# Two fermions, one matrix: Slater decomposition and concurrence

**Student:** Two electrons are never in a simple product state, because antisymmetry forbids it. So aren't they all entangled?

**Lecturer:** Let's count Slater determinants instead of products. Take $d$ orthonormal modes with $\{f_i,f_j^\dagger\}=\delta_{ij}$, $\{f_i,f_j\}=0$ and $f_i|0\rangle=0$. A two-fermion state is

$$|w\rangle=\sum_{i,j=1}^{d} w_{ij}f_i^\dagger f_j^\dagger|0\rangle,\qquad w^T=-w .$$

Antisymmetry of $w$ costs no generality: a symmetric part would cancel against $f_i^\dagger f_j^\dagger=-f_j^\dagger f_i^\dagger$. From $\langle0|f_jf_if_k^\dagger f_l^\dagger|0\rangle=\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}$,

$$\langle w|w\rangle=\sum_{ij}w_{ij}^*(w_{ij}-w_{ji})=2\,\mathrm{Tr}\,w^\dagger w .$$

Normalisation therefore means $\mathrm{Tr}\,w^\dagger w=\tfrac12$. The determinant $f_1^\dagger f_2^\dagger|0\rangle$ has $w_{12}=-w_{21}=\tfrac12$. The formula also shows that the state fixes $w$: if two antisymmetric matrices give the same state, their difference has zero norm.

## The decomposition

**Student:** Then diagonalise $w$ and you're done.

**Lecturer:** A change of modes doesn't act on $w$ as a similarity transformation. Let $V$ be unitary and define $g_a^\dagger=\sum_i V_{ia}f_i^\dagger$. These modes obey the same anticommutation rules because $V^\dagger V=1$. If $w=VZV^T$, then

$$|w\rangle=\sum_{ab}Z_{ab}\,g_a^\dagger g_b^\dagger|0\rangle .$$

With $U=V^\dagger$ this reads $Z=UwU^T$. It has a transpose where a similarity transformation has a dagger, and $Z$ is again antisymmetric. A nonzero $Z$ thus cannot be diagonal. The goal is $2\times2$ blocks.

**Student:** And why should blocks be reachable for complex $w$?

**Lecturer:** Use the antilinear map $Ax=w\bar x$, where the bar is complex conjugation. Antisymmetry gives $\bar w=-w^\dagger$, hence

$$A^2x=w\bar w x=-ww^\dagger x .$$

It also gives, for any vectors $x$ and $v$,

$$x^\dagger Av=\sum_{ij}\bar x_iw_{ij}\bar v_j=-v^\dagger Ax. \qquad (1)$$

Finally, $\|Ax\|^2=x^Tw^\dagger w\bar x$ is real, so it equals its own conjugate:

$$\|Ax\|^2=x^\dagger w^T\bar w x=x^\dagger ww^\dagger x. \qquad (2)$$

The matrix $ww^\dagger$ is Hermitian and non-negative. If $w\neq0$, it has a unit eigenvector $x$ with eigenvalue $\sigma^2$, $\sigma>0$. Set $y=-Ax/\sigma$. Then:

- $\|y\|=1$, by (2).
- $x^\dagger y=0$, since (1) with $v=x$ gives $x^\dagger Ax=0$.
- $Ax=-\sigma y$ by definition, and $Ay=-A^2x/\sigma=\sigma x$.

So on the pair $(x,y)$ the matrix elements are $x^\dagger w\bar y=\sigma$ and $y^\dagger w\bar x=-\sigma$, with zeros on the diagonal.

**Student:** That's one block. What stops it from coupling to the rest?

**Lecturer:** Take $v$ orthogonal to both $x$ and $y$. By (1),

$$x^\dagger Av=-v^\dagger Ax=\sigma v^\dagger y=0,\qquad y^\dagger Av=-v^\dagger Ay=-\sigma v^\dagger x=0 .$$

Thus $A$ maps the orthogonal complement into itself, and so does $ww^\dagger=-A^2$. Repeat the construction there until $ww^\dagger$ vanishes on what remains. By (2), $A$ vanishes there too, and any orthonormal basis completes the set. Let these vectors be the columns of $V$. The entries of $V^\dagger w\bar V=UwU^T$ are $v_a^\dagger w\bar v_b$, so

$$UwU^T=\bigoplus_{k=1}^{r}\begin{pmatrix}0&\sigma_k\\-\sigma_k&0\end{pmatrix}\oplus 0 .$$

Each block contributes twice to the sum over modes. With $z_k=2\sigma_k>0$,

$$|w\rangle=\sum_{k=1}^{r}z_k\,g_{2k-1}^\dagger g_{2k}^\dagger|0\rangle,\qquad \sum_{k=1}^r z_k^2=1 .$$

This is the Slater decomposition, and $r$ is the Slater rank.

**Student:** Perhaps a cleverer choice, with non-orthogonal orbitals, needs fewer determinants.

**Lecturer:** It can't. A determinant built from orbitals $\alpha$ and $\beta$ has coefficient matrix $\tfrac12(\alpha\beta^T-\beta\alpha^T)$, up to a factor, and its rank is at most 2. A sum of $m$ determinants therefore has $\mathrm{rank}\,w\le2m$. The block form has $\mathrm{rank}\,w=2r$, so $m\ge r$.

## Paired occupations

**Student:** The pairs must be spin up and spin down.

**Lecturer:** Spin hasn't entered. Define the one-body matrix $\gamma_{ij}=\langle w|f_j^\dagger f_i|w\rangle$ for a normalised state. Moving $f_i$ to the right gives

$$f_i|w\rangle=\sum_{kl}w_{kl}(\delta_{ik}f_l^\dagger-\delta_{il}f_k^\dagger)|0\rangle=2\sum_l w_{il}f_l^\dagger|0\rangle ,$$

and the overlap of two such vectors is

$$\gamma_{ij}=4\sum_l w_{il}w_{jl}^*=4(ww^\dagger)_{ij}.$$

Its eigenvalues, the natural occupations, are $4\sigma_k^2=z_k^2$. Each block supplies its value twice, and the remaining modes have occupation zero. Hence the nonzero occupations come in pairs, whatever the modes are.

## Four modes

**Student:** To find the rank I still have to construct the blocks.

**Lecturer:** For $d=4$ one number suffices. Write

$$P=w_{12}w_{34}-w_{13}w_{24}+w_{14}w_{23},\qquad C=8|P| .$$

First I show $\det w=P^2$. Let $\varepsilon=\begin{pmatrix}0&1\\-1&0\end{pmatrix}$ and $B=\begin{pmatrix}w_{13}&w_{14}\\w_{23}&w_{24}\end{pmatrix}$, so that

$$w=\begin{pmatrix}w_{12}\varepsilon&B\\-B^T&w_{34}\varepsilon\end{pmatrix}.$$

For $w_{12}\ne0$, use the Schur determinant formula with $\varepsilon^{-1}=-\varepsilon$ and $B^T\varepsilon B=(\det B)\,\varepsilon$:

$$\det w=w_{12}^2\det\!\left[\left(w_{34}-\frac{\det B}{w_{12}}\right)\varepsilon\right]=(w_{12}w_{34}-\det B)^2=P^2 .$$

Both ends are polynomials in the entries, so the equality extends to $w_{12}=0$.

**Student:** But $P$ singles out particular modes. Why would $C$ mean anything after a rotation?

**Lecturer:** Because $\det(UwU^T)=(\det U)^2\det w$ and $|\det U|=1$. So $|P|=\sqrt{|\det w|}$ is unchanged, and it can be evaluated in the block form. Allowing $z_2=0$ when there is a single block,

$$C=8\sigma_1\sigma_2=2z_1z_2 .$$

Since $z_1^2+z_2^2=1$, the two coefficients can't both vanish. Therefore $C=0$ if and only if exactly one is nonzero, which is Slater rank one. Moreover,

$$1-C^2=(z_1^2+z_2^2)^2-4z_1^2z_2^2=(z_1^2-z_2^2)^2\ge0 .$$

So $0\le C\le1$, with $C=1$ when $z_1=z_2$. The factor 8 sets this scale.

**Student:** Could I get $C$ from one-body information alone?

**Lecturer:** Yes, for a pure state in four modes. Normalise the one-body matrix to unit trace, $\rho_1=\gamma/2=2ww^\dagger$. Its eigenvalues are $z_1^2/2$ and $z_2^2/2$, each twice. Then

$$\mathrm{Tr}\,\rho_1^2=\frac{z_1^4+z_2^4}{2}=\frac{1-2z_1^2z_2^2}{2}=\frac{2-C^2}{4}.$$

A single determinant gives $\tfrac12$, and $C=1$ gives $\tfrac14$. This answers your first question: antisymmetry alone leaves $C=0$.

## Stretching minimal-basis H₂

**Student:** Show me on a molecule.

**Lecturer:** Take H₂ with one orthonormalised orbital per atom, $a$ and $b$. The molecular modes are

$$g_s^\dagger=\frac{a_s^\dagger+b_s^\dagger}{\sqrt2},\qquad u_s^\dagger=\frac{a_s^\dagger-b_s^\dagger}{\sqrt2},\qquad s=\uparrow,\downarrow .$$

Let $|\sigma_g^2\rangle=g_\uparrow^\dagger g_\downarrow^\dagger|0\rangle$, $|\sigma_u^2\rangle=u_\uparrow^\dagger u_\downarrow^\dagger|0\rangle$, and consider the normalised state $c_1|\sigma_g^2\rangle+c_2|\sigma_u^2\rangle$. In the mode order $g_\uparrow,g_\downarrow,u_\uparrow,u_\downarrow$ we have $w_{12}=c_1/2$ and $w_{34}=c_2/2$, and the other entries above the diagonal vanish. Hence $C=8|c_1c_2|/4=2|c_1c_2|$.

**Student:** And what decides $c_1$ and $c_2$?

**Lecturer:** A Hamiltonian. I assume a model with hopping $t>0$ between the atoms and repulsion $J>0$ between two electrons on the same atom:

$$H=-t\sum_s(a_s^\dagger b_s+b_s^\dagger a_s)+J\,(n_{a\uparrow}n_{a\downarrow}+n_{b\uparrow}n_{b\downarrow}).$$

Each $g$ electron has hopping energy $-t$ and each $u$ electron $+t$. For the repulsion, expand

$$|\sigma_{g,u}^2\rangle=\tfrac12\left(a_\uparrow^\dagger a_\downarrow^\dagger+b_\uparrow^\dagger b_\downarrow^\dagger\pm a_\uparrow^\dagger b_\downarrow^\dagger\pm b_\uparrow^\dagger a_\downarrow^\dagger\right)|0\rangle .$$

The repulsion keeps the first two terms, multiplied by $J$. Their sum, with the prefactor $\tfrac12$, is $\tfrac12(|\sigma_g^2\rangle+|\sigma_u^2\rangle)$. The two configurations therefore form a closed space, in which

$$H=\frac J2+\begin{pmatrix}-2t&J/2\\J/2&2t\end{pmatrix}.$$

Set $E=\sqrt{4t^2+J^2/4}$, $\cos2\theta=2t/E$ and $\sin2\theta=J/(2E)$. The vector $(c_1,c_2)=(\cos\theta,-\sin\theta)$ is an eigenvector of the last matrix with its lower eigenvalue $-E$: the first row gives $-E\cos(2\theta-\theta)=-E\cos\theta$, and the second gives $E\sin(2\theta-\theta)=E\sin\theta$. So

$$C=\sin2\theta=\frac{J}{\sqrt{J^2+16t^2}} .$$

**Student:** As the atoms separate, $t\to0$ and $C\to1$. But then there's one electron on each atom. Isn't that the least entangled case?

**Lecturer:** One electron per atom doesn't fix the rank. The determinant $a_\uparrow^\dagger b_\downarrow^\dagger|0\rangle$ has that property and $C=0$. The limit of our state is instead

$$\frac{|\sigma_g^2\rangle-|\sigma_u^2\rangle}{\sqrt2}=\frac{a_\uparrow^\dagger b_\downarrow^\dagger+b_\uparrow^\dagger a_\downarrow^\dagger}{\sqrt2}|0\rangle ,$$

with two equal Slater coefficients.

For numbers, let the hopping fall as $t(R)=t_0e^{-(R-R_0)/\ell}$ with distance $R$, and keep $J$ fixed. The assumed parameters are $J=$ 10 eV, $t_0=$ 10 eV, $R_0=$ 0.75 Å and $\ell=$ 0.7 Å. The occupations per spin mode are $n_g=\cos^2\theta$ and $n_u=\sin^2\theta$.

| $R$ (Å) | $t$ (eV) | $C$ | $n_g$ | $n_u$ | $\mathrm{Tr}\,\rho_1^2$ |
|---|---|---|---|---|---|
| 0.75 | 10 | 0.243 | 0.985 | 0.0149 | 0.485 |
| 1.5 | 3.43 | 0.590 | 0.904 | 0.0961 | 0.413 |
| 3 | 0.402 | 0.987 | 0.579 | 0.421 | 0.256 |

In this model the Slater rank is two in every row. Stretching leaves the rank unchanged and brings the two pairs of occupations closer together, so $C$ rises from 0.243 to 0.987.

The plot below shows $C$ and the occupations per spin mode against $R$, with $J=$ 10 eV, $t_0=$ 10 eV, $R_0=$ 0.75 Å and $\ell=$ 0.7 Å held fixed. As the atoms separate, $n_g$ falls and $n_u$ rises towards the common value $\tfrac12$, while $C$ climbs towards 1.

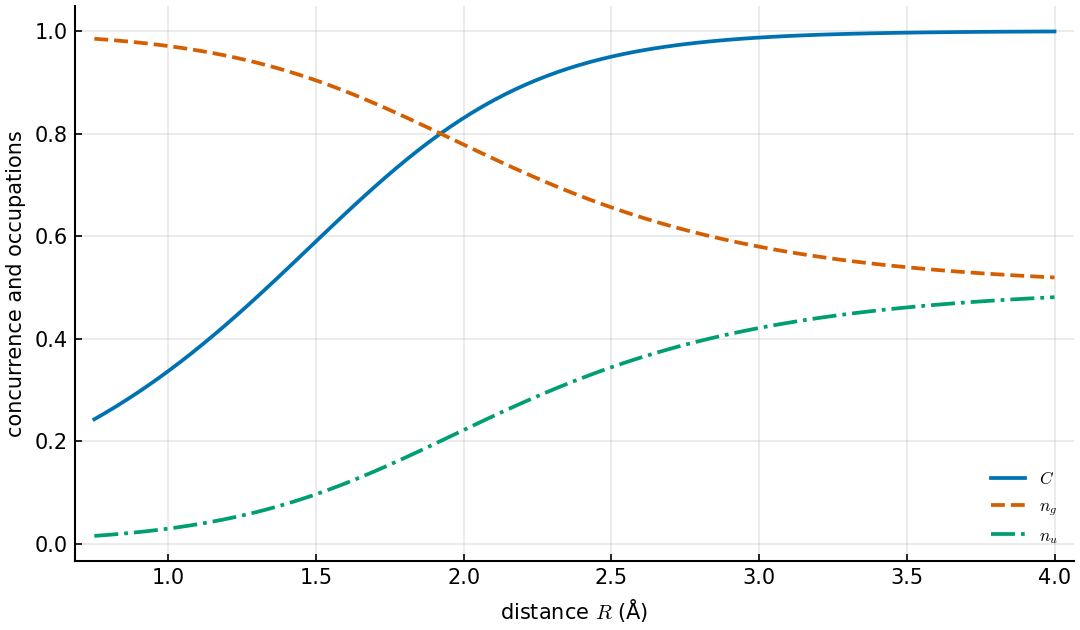

